# Reading a gap off a phonon: two routes to one energy scale

A one-dimensional metal can lower its energy by a periodic distortion that opens a gap $2\Delta$ at the Fermi level. This is the Peierls instability, and a calculation can meet it in two ways. One distorts the chain and looks for the lowest energy. The other leaves the chain uniform and asks whether the phonon at wavevector $2k_F$, which joins the two Fermi points, has a negative squared frequency $\omega^2$.

The second route usually needs smeared level occupations, with a width $\sigma$ chosen by the user. The figure shows how that width is related to the gap, for a mean-field model with one parabolic band and a Fermi energy of 1 eV. The coupling between electrons and lattice is $\lambda$, and $\omega_0$ is the phonon frequency without the response of this band.

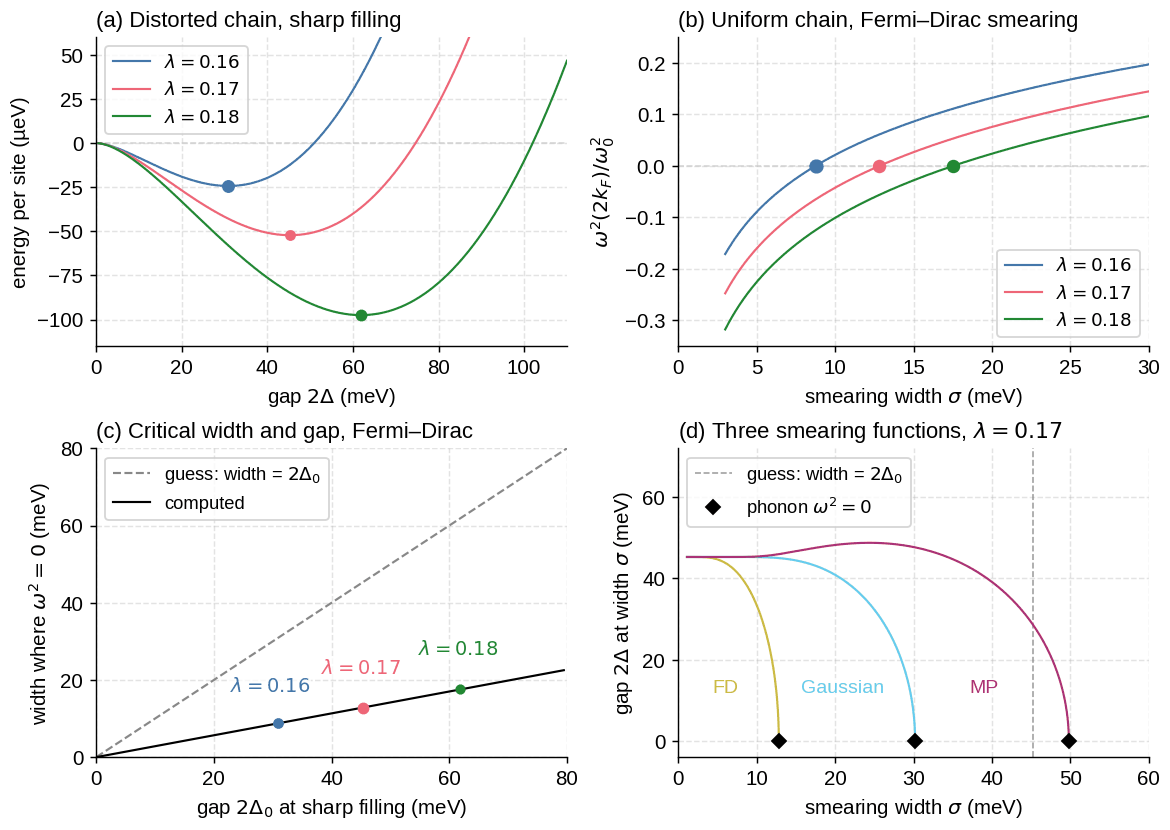

## Match the features, then test the match

Start with the marked points in the top row. In (a) a dot marks the energy minimum, so its horizontal position is the equilibrium gap $2\Delta_0$. In (b) a dot marks the width at which $\omega^2$ changes sign: to its left the uniform chain is unstable, to its right the smearing has hidden the instability.

Which property of the minimum does the critical width follow, its position or its depth? Compare blue with green. The gap goes from about 31 to 62 meV, a factor of 2. The depth goes from about 24 to 97 µeV, a factor of 4. Now take the same two colours in (b): the crossing moves from about 8.8 to 17.5 meV. It follows the position.

The green pair therefore gives a conversion factor, $62/17.5\approx3.5$. Test it on salmon: read the crossing in (b), multiply by 3.5, and look for the minimum there in (a). Panel (c) extends the test to a continuous range of couplings. A straight line through the origin means that one factor serves them all.

The factor is constant because both energies cut off the same sum. The distortion couples pairs of states, one near each Fermi point, and lowers one level while raising the other. Energy is gained only in proportion to the difference of their occupations. Summed over pairs, the gain grows logarithmically as closer-lying levels are included. A gap stops this growth at an energy of order $\Delta$, smearing at one of order $\sigma$. Balancing the gain against the elastic cost makes both scales proportional to $e^{-1/\lambda}$, so $\lambda$ drops out of their ratio.

For Fermi–Dirac smearing $\sigma=k_BT$, and the factor is a familiar one: $2\Delta_0/k_BT_c\approx3.53$, the weak-coupling ratio of BCS superconductivity. The pairs are different, but the logarithm and the thermal occupations are the same. Here $T_c$ is a mean-field temperature; fluctuations would prevent long-range order in an isolated chain at any finite temperature.

## Change the ruler

Panel (d) keeps the salmon chain and changes only the smearing function: Fermi–Dirac (FD), Gaussian or first-order Methfessel–Paxton (MP). Each curve follows the gap of the distorted chain; each diamond comes from the phonon of the uniform one. Every curve comes down to zero at its diamond. The two routes thus agree on where the distortion disappears, and it does so continuously.

All three curves start from the same gap on the left, yet their diamonds lie far apart. The conversion factor belongs to the smearing function. For the Gaussian it is about $45/30=1.5$. For MP, locate the diamond relative to the dashed vertical line, where the width equals $2\Delta_0$: the factor must be slightly below 1.

The MP curve also rises before it falls. Its occupations overshoot, going above 1 below the Fermi level and below 0 above it. Some pairs then have an occupation difference greater than 1, and over a range of widths the smearing strengthens the distortion.

To use this on another weakly coupled chain of this kind, find the width where $\omega^2$ crosses zero, note the smearing function, and multiply by its factor. A Gaussian crossing at 20 meV would imply a gap of about 30 meV at sharp filling, obtained without distorting the chain at all.